# Wafer-variance inflation by within-wafer spatial correlation

## Statement

In a balanced nested analysis of variance (ANOVA) of sites within wafers within lots, positive correlation among the site errors of a wafer moves variance from the site component to the wafer component. If the site errors have variance $\sigma^2$ and mean pairwise correlation $\bar r$ over the sampled sites, the amount moved is $\bar r\sigma^2$ in expectation. The lot component and the sum of the three components remain unbiased.

### Model and premises

A quantity is measured at $n$ sites on each of $b$ wafers in each of $a$ lots, with $a,b,n\ge 2$. The reading at site $k$ of wafer $j$ in lot $i$ is

$$y_{ijk}=\mu+L_i+W_{ij}+e_{ijk}. \tag{1}$$

The premises are the following.

1. The mean $\mu$ is one constant for all lots, wafers and sites, so the model contains no fixed pattern across the wafer.
2. The lot effects $L_i$, wafer effects $W_{ij}$ and site errors $e_{ijk}$ have zero means and finite variances $\sigma_L^2$, $\sigma_W^2$ and $\sigma^2>0$.
3. Any two distinct random terms of the model are uncorrelated, except for two site errors on the same wafer.
4. Every wafer is measured at the same $n$ positions, and $\operatorname{Cov}(e_{ijk},e_{ijl})=\sigma^2\rho_{kl}$, with the same correlation matrix $(\rho_{kl})$ on every wafer and $\rho_{kk}=1$.

No form of distribution is assumed. The **mean pairwise correlation** is the average of the off-diagonal elements of the correlation matrix:

$$\bar r=\frac{1}{n(n-1)}\sum_{k\ne l}\rho_{kl}=\frac{2}{n(n-1)}\sum_{k<l}\rho_{kl}. \tag{2}$$

### Mean squares and estimators

Let $\bar y_{ij}$ be a wafer mean, $\bar y_i$ a lot mean and $\bar y$ the grand mean. The mean squares between sites within wafers (MSE), between wafers within lots (MSW) and between lots (MSL) are

$$
\begin{aligned}
\mathrm{MSE}&=\frac{1}{ab(n-1)}\sum_{i,j,k}(y_{ijk}-\bar y_{ij})^2,\\
\mathrm{MSW}&=\frac{n}{a(b-1)}\sum_{i,j}(\bar y_{ij}-\bar y_i)^2,\\
\mathrm{MSL}&=\frac{bn}{a-1}\sum_{i}(\bar y_i-\bar y)^2.
\end{aligned}\tag{3}
$$

The nested ANOVA components are defined by

$$\hat\sigma^2=\mathrm{MSE},\qquad \hat\sigma_W^2=\frac{\mathrm{MSW}-\mathrm{MSE}}{n},\qquad \hat\sigma_L^2=\frac{\mathrm{MSL}-\mathrm{MSW}}{bn}. \tag{4}$$

By convention a negative estimate is kept as it is, so each estimator is linear in the mean squares.

### Result

Under premises 1 to 4 the expected mean squares are

$$
\begin{aligned}
E[\mathrm{MSE}]&=\sigma^2(1-\bar r),\\
E[\mathrm{MSW}]&=\sigma^2[1+(n-1)\bar r]+n\sigma_W^2,\\
E[\mathrm{MSL}]&=\sigma^2[1+(n-1)\bar r]+n\sigma_W^2+bn\sigma_L^2,
\end{aligned}\tag{5}
$$

and the components have the expectations

$$\boxed{E[\hat\sigma_W^2]=\sigma_W^2+\bar r\sigma^2},\qquad E[\hat\sigma^2]=\sigma^2-\bar r\sigma^2,\qquad E[\hat\sigma_L^2]=\sigma_L^2. \tag{6}$$

## Proof

### Step 1. A lemma on correlated variables

Let $x_1,\dots,x_m$, with $m\ge2$, have a common mean, a common variance $v$, and covariances whose average over all pairs $k\ne l$ is $\bar c$. Then their average $\bar x$ and their sample variance satisfy

$$\operatorname{Var}(\bar x)=\frac{v+(m-1)\bar c}{m},\qquad E\!\left[\frac{1}{m-1}\sum_{k}(x_k-\bar x)^2\right]=v-\bar c. \tag{7}$$

Subtracting the common mean from every $x_k$ changes neither left-hand side, so the mean may be taken as zero. The variance of a sum is the sum of all elements of the covariance matrix. That matrix has $m$ diagonal elements equal to $v$ and $m(m-1)$ off-diagonal elements with average $\bar c$. Hence

$$\operatorname{Var}(\bar x)=\frac{1}{m^2}\sum_{k,l}\operatorname{Cov}(x_k,x_l)=\frac{mv+m(m-1)\bar c}{m^2},$$

which is the first relation. For the second, expand the squares and use $\sum_k x_k=m\bar x$:

$$\sum_k(x_k-\bar x)^2=\sum_kx_k^2-2\bar x\sum_kx_k+m\bar x^2=\sum_kx_k^2-m\bar x^2.$$

With zero means, $E[x_k^2]=v$ and $E[\bar x^2]=\operatorname{Var}(\bar x)$. Therefore

$$E\!\left[\sum_k(x_k-\bar x)^2\right]=mv-[v+(m-1)\bar c]=(m-1)(v-\bar c),$$

and division by $m-1$ completes the lemma.

### Step 2. Sites within a wafer

Averaging (1) over the sites of one wafer gives

$$\bar y_{ij}=\mu+L_i+W_{ij}+\bar e_{ij},$$

where $\bar e_{ij}$ is the average of its site errors. The first three terms are common to all sites of the wafer, so they cancel in the deviations:

$$y_{ijk}-\bar y_{ij}=e_{ijk}-\bar e_{ij}.$$

By premises 2 and 4 and definition (2), the site errors of the wafer meet the conditions of the lemma with $m=n$, $v=\sigma^2$ and $\bar c=\bar r\sigma^2$. Their sample variance thus has expectation $\sigma^2(1-\bar r)$. By (3), MSE is the average of $ab$ such sample variances, which proves the first line of (5).

The first relation of the lemma gives the variance of the averaged site error:

$$V\equiv\operatorname{Var}(\bar e_{ij})=\frac{\sigma^2}{n}[1+(n-1)\bar r]=\bar r\sigma^2+\frac{\sigma^2(1-\bar r)}{n}. \tag{8}$$

### Step 3. Wafers within a lot

Define $u_{ij}=W_{ij}+\bar e_{ij}$, and let $\bar u_i$ be its average over the wafers of lot $i$. The mean and the lot effect cancel in the deviations of the wafer means:

$$\bar y_{ij}-\bar y_i=u_{ij}-\bar u_i.$$

By premise 3, $W_{ij}$ is uncorrelated with $\bar e_{ij}$, so $u_{ij}$ has variance $\sigma_W^2+V$. By the same premise, the $u_{ij}$ of different wafers are uncorrelated. The lemma applies with $m=b$, $v=\sigma_W^2+V$ and $\bar c=0$, so the sample variance of the wafer means in a lot has expectation $\sigma_W^2+V$. MSW is $n$ times the average of $a$ such sample variances. With (8),

$$E[\mathrm{MSW}]=n(\sigma_W^2+V)=n\sigma_W^2+\sigma^2[1+(n-1)\bar r],$$

which is the second line of (5).

### Step 4. Lots

The lot means are $\bar y_i=\mu+L_i+\bar u_i$. The lemma, applied as in Step 3, gives $\operatorname{Var}(\bar u_i)=(\sigma_W^2+V)/b$. By premise 3, $L_i$ is uncorrelated with $\bar u_i$, and different lot means are uncorrelated with each other. The lemma now applies to the lot means with $m=a$, $v=\sigma_L^2+(\sigma_W^2+V)/b$ and $\bar c=0$. Since MSL is $bn$ times their sample variance,

$$E[\mathrm{MSL}]=bn\sigma_L^2+n(\sigma_W^2+V)=bn\sigma_L^2+E[\mathrm{MSW}],$$

which is the third line of (5).

### Step 5. The components

Expectation is linear, so (5) can be inserted into (4). For the wafer component,

$$E[\hat\sigma_W^2]=\frac{n\sigma_W^2+\sigma^2[1+(n-1)\bar r]-\sigma^2(1-\bar r)}{n}=\frac{n\sigma_W^2+n\bar r\sigma^2}{n}=\sigma_W^2+\bar r\sigma^2.$$

Of the bias, $(n-1)\bar r\sigma^2/n$ comes from the change in MSW and $\bar r\sigma^2/n$ from the opposite change in MSE. The site component is MSE itself, whose expectation was found in Step 2. In the lot component, Step 4 gives $E[\mathrm{MSL}]-E[\mathrm{MSW}]=bn\sigma_L^2$, so $E[\hat\sigma_L^2]=\sigma_L^2$. This proves (6). ∎

## Consequences

### Sign and range of the bias

The variance $V$ in (8) cannot be negative, and neither can $E[\mathrm{MSE}]$, the expectation of a sum of squares. These two conditions give

$$-\frac{1}{n-1}\le\bar r\le1.$$

The bias of the wafer component therefore lies between $-\sigma^2/(n-1)$ and $\sigma^2$. It is an inflation for $\bar r>0$ and a deflation for $\bar r<0$. Adding the three expectations in (6) cancels it:

$$E[\hat\sigma_L^2+\hat\sigma_W^2+\hat\sigma^2]=\sigma_L^2+\sigma_W^2+\sigma^2.$$

### Dependence on the sampling plan

The bias contains neither $a$ nor $b$, so measuring more lots or wafers leaves it unchanged. If every pair of sites in a region has a correlation of at least $\rho_{\min}>0$, then (2) gives $\bar r\ge\rho_{\min}$ for any $n$. Adding sites inside that region cannot bring the bias below $\rho_{\min}\sigma^2$. If the correlation is a decreasing function of distance, enlarging the site pattern by a scale factor lowers every term of (2) and hence lowers the bias.

Components obtained with one plan can mispredict the scatter under another. Let the second plan have $n'$ sites and mean correlation $\bar r'$. By (8), its wafer means have the variance $\sigma_W^2+\bar r'\sigma^2+\sigma^2(1-\bar r')/n'$ about the lot level $\mu+L_i$. By (6), the prediction $\hat\sigma_W^2+\hat\sigma^2/n'$ from the first plan has expectation $\sigma_W^2+\bar r\sigma^2+\sigma^2(1-\bar r)/n'$. The expected prediction exceeds the actual variance by

$$\sigma^2(\bar r-\bar r')\left(1-\frac{1}{n'}\right),$$

which vanishes when the two plans have the same mean correlation.

### The expected mean squares do not determine the correlation

For $0<\bar r<1$, consider a second model with uncorrelated site errors of variance $\sigma^2(1-\bar r)$, wafer variance $\sigma_W^2+\bar r\sigma^2$ and lot variance $\sigma_L^2$. Inserting these values into (5), with zero correlation, reproduces all three expected mean squares of the first model. The two models have different wafer variances. Consequently no linear combination of the mean squares with coefficients independent of the correlation is unbiased for the wafer variance in both.

### Correction with a supplied correlation

Let a fixed value $r_0<1$ be supplied for the mean correlation. Solving the first two lines of (5) for $\sigma^2$ and $\sigma_W^2$, with $r_0$ in place of $\bar r$ and the mean squares in place of their expectations, gives

$$\tilde\sigma^2=\frac{\mathrm{MSE}}{1-r_0},\qquad \tilde\sigma_W^2=\hat\sigma_W^2-\frac{r_0}{1-r_0}\,\mathrm{MSE}. \tag{9}$$

By (5) and (6), the corrected wafer component has the residual bias

$$E[\tilde\sigma_W^2]-\sigma_W^2=\bar r\sigma^2-\frac{r_0(1-\bar r)}{1-r_0}\sigma^2=\frac{\bar r-r_0}{1-r_0}\,\sigma^2. \tag{10}$$

Both estimators in (9) are unbiased when $r_0=\bar r$. Otherwise the error $\bar r-r_0$ enters the wafer component with the weight $\sigma^2/(1-r_0)$, which grows as $r_0$ approaches 1.

## Numerical illustration: threshold voltage on adjacent dies

In a model silicon logic process, one transistor threshold voltage is read per die, at the same position in each die. The dies lie on a square grid of pitch 10 mm on wafers of diameter 300 mm. The assumed standard deviations are $\sigma_L$ = 5 mV, $\sigma_W$ = 3 mV and $\sigma$ = 8 mV. The site errors of two dies a distance $d$ apart have the assumed correlation $\rho(d)=e^{-d/\lambda}$, with an assumed length $\lambda$ = 30 mm. All results below belong to this model.

Two plans each use $n=9$ sites in a $3\times3$ array of spacing $p$, centred on the wafer. Plan A takes adjacent dies, so $p$ = 10 mm. Plan B takes a spacing of 8 die pitches, so $p$ = 80 mm, and its corner dies still lie within the wafer. The smallest eigenvalues of the two correlation matrices are 0.159 and 0.851. Both are positive, so both matrices are valid correlation matrices.

A displacement of $(g,h)$ array steps occurs $(3-|g|)(3-|h|)$ times in the array. Counting opposite displacements once sorts the 36 pairs into five classes.

| Displacements | Distance | Pairs | $\rho$, plan A | $\rho$, plan B |
|---|---|---|---|---|
| $(1,0)$, $(0,1)$ | $p$ | 12 | 0.7165 | 0.0695 |
| $(1,\pm1)$ | $\sqrt2\,p$ | 8 | 0.6241 | 0.0230 |
| $(2,0)$, $(0,2)$ | $2p$ | 6 | 0.5134 | 0.0048 |
| $(2,\pm1)$, $(1,\pm2)$ | $\sqrt5\,p$ | 8 | 0.4746 | 0.0026 |
| $(2,\pm2)$ | $2\sqrt2\,p$ | 2 | 0.3895 | 0.0005 |

With $t=p/\lambda$, definition (2) becomes

$$\bar r=\frac{12e^{-t}+8e^{-\sqrt2\,t}+6e^{-2t}+8e^{-\sqrt5\,t}+2e^{-2\sqrt2\,t}}{36}. \tag{11}$$

Equations (5), (6) and (11) give the following values. The first numerical column has the same variances with uncorrelated site errors, so its expected components are the model's true variances.

| Quantity | Uncorrelated | Plan A | Plan B |
|---|---|---|---|
| $\bar r$ | 0 | 0.590 | 0.0297 |
| $E[\mathrm{MSW}]$ (mV²) | 145.0 | 447.2 | 160.2 |
| Site component, $E[\mathrm{MSE}]$ (mV²) | 64.0 | 26.2 | 62.1 |
| Wafer component, $E[\hat\sigma_W^2]$ (mV²) | 9.0 | 46.8 | 10.9 |
| Lot component, $E[\hat\sigma_L^2]$ (mV²) | 25.0 | 25.0 | 25.0 |
| Sum of components (mV²) | 98.0 | 98.0 | 98.0 |
| Wafer bias, $\bar r\sigma^2$ (mV²) | 0 | 37.8 | 1.9 |

With adjacent dies the expected wafer component is 5.20 times the true wafer variance. It makes up 47.7 % of the total variance, against a true share of 9.2 %. It also exceeds the expected site component, which reverses the true order of the two sources. Plan B reduces the inflation factor to 1.21 with the same number of readings and preserves the true order.

The spacing $p$ of the $3\times3$ array is varied continuously in the figure, which shows the expected wafer and site components from (6) and (11) at fixed $\lambda$ = 30 mm, $\sigma_W$ = 3 mV and $\sigma$ = 8 mV. As the sites move apart, the wafer component falls toward its true value of 9.0 mV², and the site component rises by the same amount toward 64.0 mV². The curves cross between plans A and B, and at spacings below the crossing the two sources appear in the wrong order.

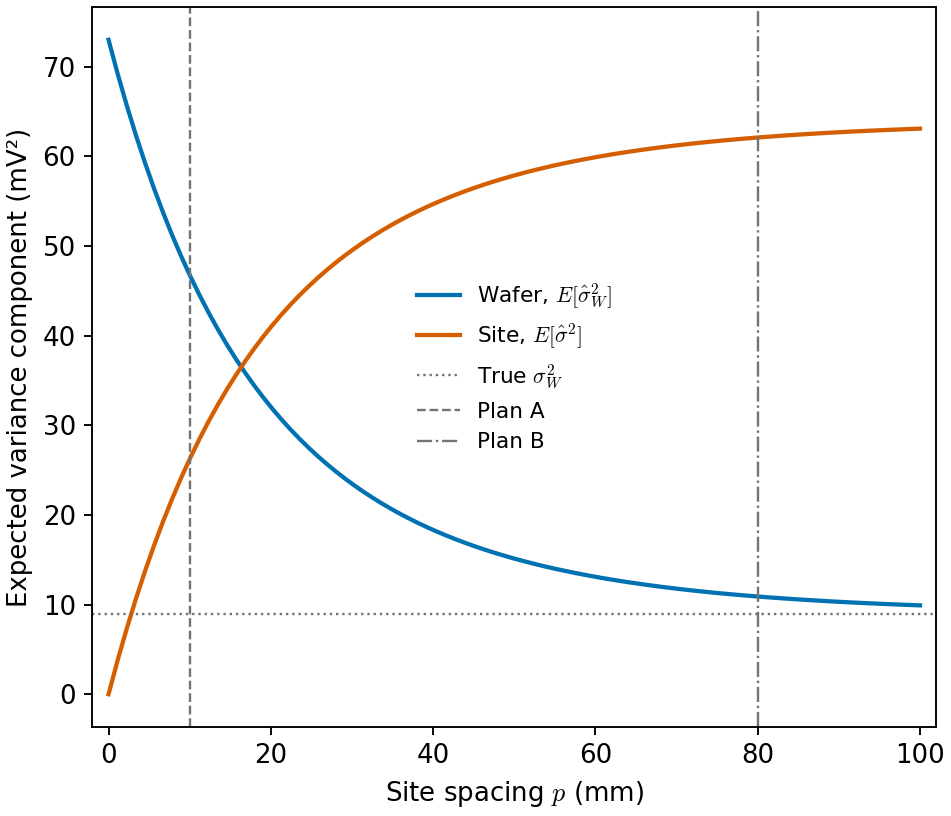

Suppose finally that correction (9) is applied with a misjudged correlation length, assumed to be 25 mm. Equation (11) then supplies $r_0$ = 0.533 for plan A and $r_0$ = 0.0165 for plan B. By (10), the corrected wafer component retains a bias of 7.8 mV² with adjacent dies and 0.86 mV² with the spread array, against a true wafer variance of 9.0 mV².